## Volume of a film grown on a flush convex window

### Geometry and growth rule

A SiO₂ window lies flush with a surrounding passivated Si surface, and both fill the plane $z=0$. The gas, and later the HfO₂ film, occupy the half-space $z\ge 0$. The window is a compact convex planar set $K$ with interior points, area $A$ and perimeter $P$. The model rests on three premises.

1. Growth starts on the window and does not start on the passivated surface.
2. Every deposition cycle saturates over the whole exposed film and adds the same thickness $g$ in all directions open to it, including the directions along the passivated surface.
3. The passivated plane extends farther than the film, and the film does not meet films from other windows.

Let $F_0=K$, and let $F_{j+1}$ be the set of all points with $z\ge 0$ that lie within a distance $g$ of $F_j$. After $N$ cycles the film is

$$F_N=\{\mathbf x:\ z\ge 0,\ \operatorname{dist}(\mathbf x,K)\le h\},\qquad h=Ng. \tag{1}$$

This follows by induction. Suppose that $F_j$ is the set of points within $jg$ of $K$ in the half-space. A point added in the next cycle is within $jg+g$ of $K$ by the triangle inequality. Conversely, take a point $\mathbf x$ with $z\ge0$ and distance at most $(j+1)g$ from $K$. The straight segment from $\mathbf x$ to its nearest window point stays in the half-space, because the half-space is convex. Either $\mathbf x$ already belongs to $F_j$, or the segment contains a point at distance $jg$ from $K$, which belongs to $F_j$ and lies within $g$ of $\mathbf x$. In both cases $\mathbf x$ belongs to $F_{j+1}$.

The volume of the set (1) is

$$\boxed{V=Ah+\frac{\pi}{4}Ph^2+\frac{2\pi}{3}h^3} \tag{2}$$

Two derivations follow. The first cuts the film over a polygon into elementary solids and passes to general convex windows by a limit. The second cuts the film into horizontal slices and finds their areas from the support function of the window.

Both use one decomposition of distance. For $\mathbf x=(\mathbf q,z)$, with $\mathbf q$ the projection onto the plane, Pythagoras' theorem gives

$$\operatorname{dist}(\mathbf x,K)^2=\operatorname{dist}(\mathbf q,K)^2+z^2. \tag{3}$$

### First derivation: dissection over a polygon

**Sorting by nearest point.** Let $K$ be a convex polygon with edge lengths $\ell_i$ and interior angles $\beta_j$. Each planar point $\mathbf q$ has one nearest point $\mathbf k_0$ in $K$, because $K$ is compact and convex. It is characterised by

$$(\mathbf q-\mathbf k_0)\cdot(\mathbf k-\mathbf k_0)\le 0\quad\text{for all }\mathbf k\in K. \tag{4}$$

The film splits into three kinds of pieces, according to the position of $\mathbf k_0$. Their common boundaries have zero volume.

**Columns over the window.** If $\mathbf q$ lies in $K$, its planar distance is zero and the film fills $0\le z\le h$. These columns have the total volume $Ah$.

**Pieces along the edges.** Let $\mathbf k_0$ lie inside edge $i$ and $\mathbf q$ outside $K$. Condition (4), applied to edge points on both sides of $\mathbf k_0$, makes $\mathbf q-\mathbf k_0$ perpendicular to the edge. Applied to the rest of $K$, it makes this vector point outward. Hence $\mathbf q=\mathbf k_0+\rho\,\mathbf n_i$, where $\mathbf n_i$ is the outward unit normal and $\rho>0$. By (3) the film fills $\rho^2+z^2\le h^2$ with $\rho,z\ge0$, which is a quarter disc of area

$$\int_0^h\sqrt{h^2-\rho^2}\,d\rho=\frac{\pi h^2}{4}. \tag{5}$$

The piece is a quarter cylinder of length $\ell_i$. Since $\sum_i\ell_i=P$, all edges together contribute $\pi Ph^2/4$.

**Pieces at the corners.** If $\mathbf k_0$ is corner $j$, condition (4) confines $\mathbf q-\mathbf k_0$ to the planar sector between the outward normals of the two adjacent edges. The opening of this sector is the exterior angle $\alpha_j=\pi-\beta_j$. With planar polar coordinates about the corner, the volume is

$$\alpha_j\int_0^h\rho\sqrt{h^2-\rho^2}\,d\rho=\frac{\alpha_jh^3}{3}. \tag{6}$$

A polygon with $n$ corners has the interior angle sum $(n-2)\pi$, so that

$$\sum_j\alpha_j=n\pi-(n-2)\pi=2\pi. \tag{7}$$

The corners together contribute $2\pi h^3/3$, the volume of half a ball of radius $h$. The three contributions add up to (2) for every convex polygon.

**Passage to a general convex window.** Put the origin at an interior point of $K$ and choose $\varepsilon>0$. The shrunken set $K/(1+\varepsilon)$ is compact and lies in the interior of $K$. Each of its points is therefore inside a small triangle with corners in $K$, and finitely many such triangles cover it. Let $Q$ be the convex hull of all their corners. Then $Q$ is a convex polygon with

$$Q\subset K\subset(1+\varepsilon)Q. \tag{8}$$

Area grows under inclusion, and so does perimeter when the sets are planar and convex. Scaling by $1+\varepsilon$ multiplies perimeter by $1+\varepsilon$ and area by $(1+\varepsilon)^2$. Therefore

$$\frac{A}{(1+\varepsilon)^2}\le A(Q)\le A,\qquad \frac{P}{1+\varepsilon}\le P(Q)\le P. \tag{9}$$

By (1), a larger window also carries a film that contains the film of the smaller one. The polygon result applied to $Q$ and to $(1+\varepsilon)Q$, together with (9), encloses the volume:

$$\frac{Ah}{(1+\varepsilon)^2}+\frac{\pi Ph^2}{4(1+\varepsilon)}+\frac{2\pi h^3}{3}\le V\le(1+\varepsilon)^2Ah+(1+\varepsilon)\frac{\pi Ph^2}{4}+\frac{2\pi h^3}{3}. \tag{10}$$

Both bounds tend to the right side of (2) as $\varepsilon\to0$. This completes the first derivation.

### Second derivation: support function and horizontal slices

**Boundary from the support function.** Let the boundary of $K$ be twice continuously differentiable with positive curvature. Define the unit vectors

$$\mathbf u(\varphi)=(\cos\varphi,\sin\varphi),\qquad \mathbf w(\varphi)=(-\sin\varphi,\cos\varphi),$$

and the support function

$$p(\varphi)=\max_{\mathbf k\in K}\mathbf k\cdot\mathbf u(\varphi). \tag{11}$$

The maximum is attained at the one boundary point $\mathbf x(\varphi)$ whose outward normal is $\mathbf u(\varphi)$. Positive curvature makes the normal angle a continuously differentiable function of arc length with nonzero derivative, so $\mathbf x(\varphi)$ is continuously differentiable too.

From $p=\mathbf x\cdot\mathbf u$ and $\mathbf u'=\mathbf w$ follows $p'=\mathbf x'\cdot\mathbf u+\mathbf x\cdot\mathbf w$. The tangent $\mathbf x'$ is perpendicular to $\mathbf u$, which leaves $p'=\mathbf x\cdot\mathbf w$. Hence $p$ is twice continuously differentiable, and

$$\mathbf x=p\,\mathbf u+p'\,\mathbf w. \tag{12}$$

With $\mathbf w'=-\mathbf u$, differentiation gives

$$\mathbf x'=p'\mathbf u+p\,\mathbf w+p''\mathbf w-p'\mathbf u=(p+p'')\,\mathbf w. \tag{13}$$

The factor $p+p''$ is the radius of curvature and is positive.

**Perimeter and area.** The integral of $p''$ over a full period vanishes, so (13) yields

$$P=\int_0^{2\pi}(p+p'')\,d\varphi=\int_0^{2\pi}p\,d\varphi. \tag{14}$$

Green's theorem expresses the area as half the boundary integral of $x\,dy-y\,dx$. With (12) and (13) this becomes

$$A=\frac12\int_0^{2\pi}p\,(p+p'')\,d\varphi. \tag{15}$$

**Area of a slice.** At height $z$, equation (3) admits the planar points within

$$r=\sqrt{h^2-z^2} \tag{16}$$

of $K$. They form the set $K_r$ of all sums $\mathbf k+r\boldsymbol\delta$ with $\mathbf k\in K$ and $|\boldsymbol\delta|\le1$. The two terms of $\mathbf k\cdot\mathbf u+r\boldsymbol\delta\cdot\mathbf u$ can be maximised separately, so the support function of $K_r$ is $p+r$. Its maximum is attained at $\mathbf x+r\mathbf u$, and its radius of curvature $p+p''+r$ is positive. Formula (15) therefore applies to $K_r$:

$$\begin{aligned}
A(K_r)&=\frac12\int_0^{2\pi}(p+r)(p+r+p'')\,d\varphi\\
&=\frac12\int_0^{2\pi}p(p+p'')\,d\varphi+\frac r2\int_0^{2\pi}(2p+p'')\,d\varphi+\pi r^2\\
&=A+Pr+\pi r^2.
\end{aligned} \tag{17}$$

**Stacking the slices.** Integration of (17) over height, with (16), gives

$$V=\int_0^h\left[A+P\sqrt{h^2-z^2}+\pi(h^2-z^2)\right]dz. \tag{18}$$

The first term gives $Ah$. The second is $P$ times the area of a quarter disc, $\pi Ph^2/4$. The third gives $\pi(h^3-h^3/3)=2\pi h^3/3$. The sum is (2), which completes the second derivation.

### What each route assumes

Both routes use the growth rule, a flush planar window, its convexity, and the absence of contact with other films. Neither requires $h$ to be small compared with the window.

| | Dissection | Slices |
|---|---|---|
| Window boundary | any convex boundary, corners and straight parts included | twice continuously differentiable, with positive curvature |
| Use of convexity | one nearest point for each planar point; monotonic perimeter in the limit | one boundary point for each normal direction |
| Source of the cubic term | exterior angles with sum $2\pi$ | normal directions covering $2\pi$ once |
| Theorems taken as known | angle sum of a polygon; monotonicity of convex perimeters | Green's theorem |
| Limit of shapes | required for curved boundaries | not required |

A rectangular window thus falls under the first route and not under the second as stated. An ellipse falls under both. For semi-axes $a\ge b>0$ its support function is

$$p=\sqrt{a^2\cos^2\varphi+b^2\sin^2\varphi},\qquad p+p''=\frac{a^2b^2}{p^3}>0. \tag{19}$$

The condition of no contact can be stated through the shortest distance $s$ between two windows. A point common to both films would lie within $h$ of each window, and the triangle inequality would then give $s\le2h$. Films on windows with $s>2h$ are therefore separate, and their volumes add.

### Apparent thickness and overgrowth

Dividing the deposited volume by the window area defines the apparent mean thickness

$$\bar t=\frac VA=h+\frac{\pi}{4}\frac PA h^2+\frac{2\pi}{3}\frac{h^3}{A}. \tag{20}$$

Let a window of fixed shape be scaled by a factor $\lambda$, so that $P\to\lambda P$ and $A\to\lambda^2A$. At fixed $h$,

$$\bar t(\lambda)=h+\frac{\pi Ph^2}{4\lambda A}+\frac{2\pi h^3}{3\lambda^2A}. \tag{21}$$

Both size-dependent terms increase as $\lambda$ falls. The apparent thickness thus rises as windows of one shape shrink, although the thickness along the normal remains $h$.

At fixed area, shape enters through $P$. The isoperimetric inequality $P\ge2\sqrt{\pi A}$ gives

$$\bar t\ge h+\frac{\pi^{3/2}h^2}{2\sqrt A}+\frac{2\pi h^3}{3A}, \tag{22}$$

with equality for a disc. An elongated ellipse therefore has a larger apparent thickness than a disc of equal area.

The excess $V-Ah$ lies entirely above the passivated surface, because the film over the window has height $h$ everywhere. The slice (17) at $z=0$ shows that the film covers an area $Ph+\pi h^2$ of that surface. Inherent selectivity in the sense of premise 1 therefore prevents nucleation there, but not coverage by lateral growth.

The apparent growth per cycle follows from (20) with $h=Ng$:

$$\frac{\bar t}{N}=g+\frac{\pi}{4}\frac PA Ng^2+\frac{2\pi}{3}\frac{N^2g^3}{A}. \tag{23}$$

It increases with the number of cycles even though $g$ is constant. The cause is the growing free surface, whose area is

$$\frac{dV}{dh}=A+\frac{\pi}{2}Ph+2\pi h^2. \tag{24}$$

The terms are the flat top, the quarter cylinders along the edges and the rounded corners of the dissection. Since the derivative is positive, a known volume, area and perimeter determine one value of $h$.

### Elliptical windows of three sizes

Consider model windows with $b=a/2$, coated in 50 cycles at an assumed growth per cycle of 0.1 nm. The film thickness is $h=$ 5 nm. Neighbouring windows are separated by 30 nm, which exceeds $2h$, so (2) applies to each film.

The area is $A=\pi ab=\pi a^2/2$. With (14) and (19), the perimeter is

$$P=4a\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\,d\varphi=4aE(m),\qquad m=1-\frac{b^2}{a^2}=\frac34, \tag{25}$$

where $E(m)$ is the complete elliptic integral of the second kind with parameter $m$. The last column of the table is the fraction $1-Ah/V$ of the film that lies above passivated Si.

| $a$ (nm) | $A$ (nm²) | $P$ (nm) | $V$ (nm³) | $\bar t$ (nm) | Fraction above passivated Si (%) |
|---|---|---|---|---|---|
| 40 | 2510 | 194 | 1.66 × 10⁴ | 6.62 | 24.4 |
| 20 | 628 | 96.9 | 5310 | 8.44 | 40.8 |
| 10 | 157 | 48.4 | 2000 | 12.7 | 60.7 |

For the smallest window, the apparent growth per cycle is 0.254 nm, compared with the assumed 0.1 nm along the surface normal. A disc of the same area would have the apparent thickness 12.2 nm, which is below the value for the ellipse, as (22) requires. These values belong to the model with its assumed growth per cycle.

The number of cycles $N$ is varied up to 50 in the figure, which shows the apparent thickness $\bar t$ of the three elliptical windows and the thickness $h$ along the normal, with $b=a/2$ and $g=$ 0.1 nm held fixed. While $h$ grows linearly, the curves of $\bar t$ bend upward, most strongly for the smallest window.

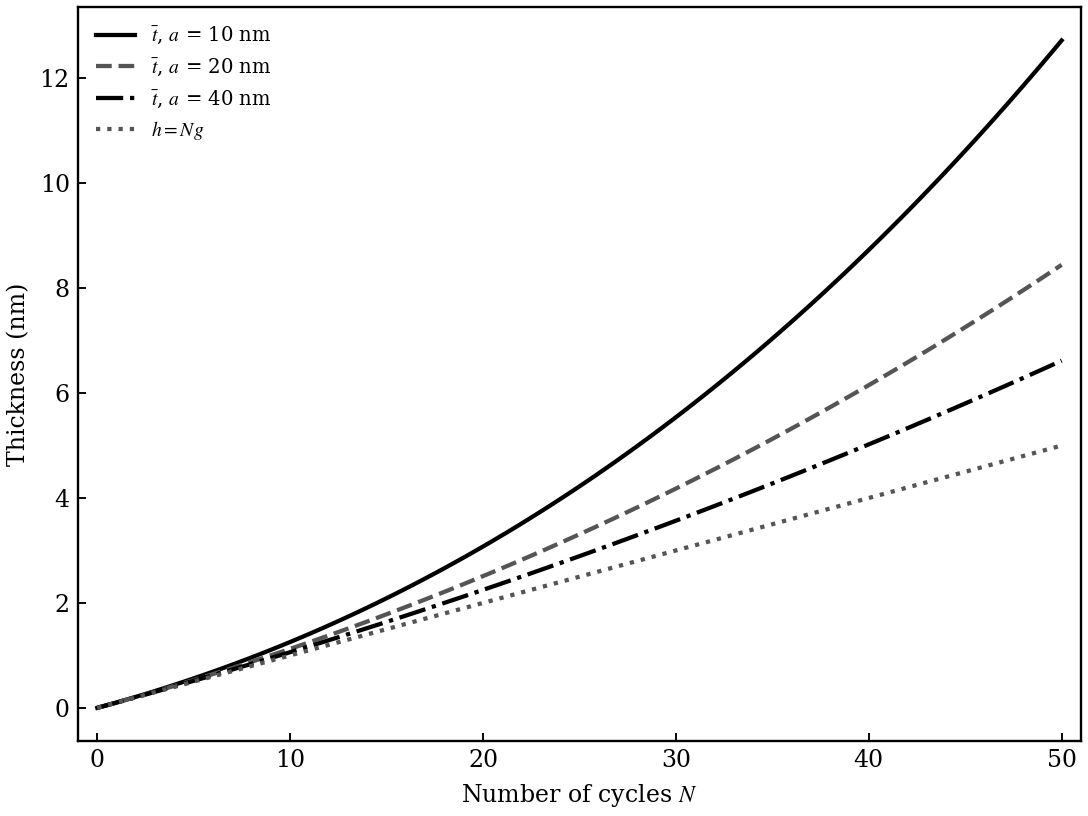

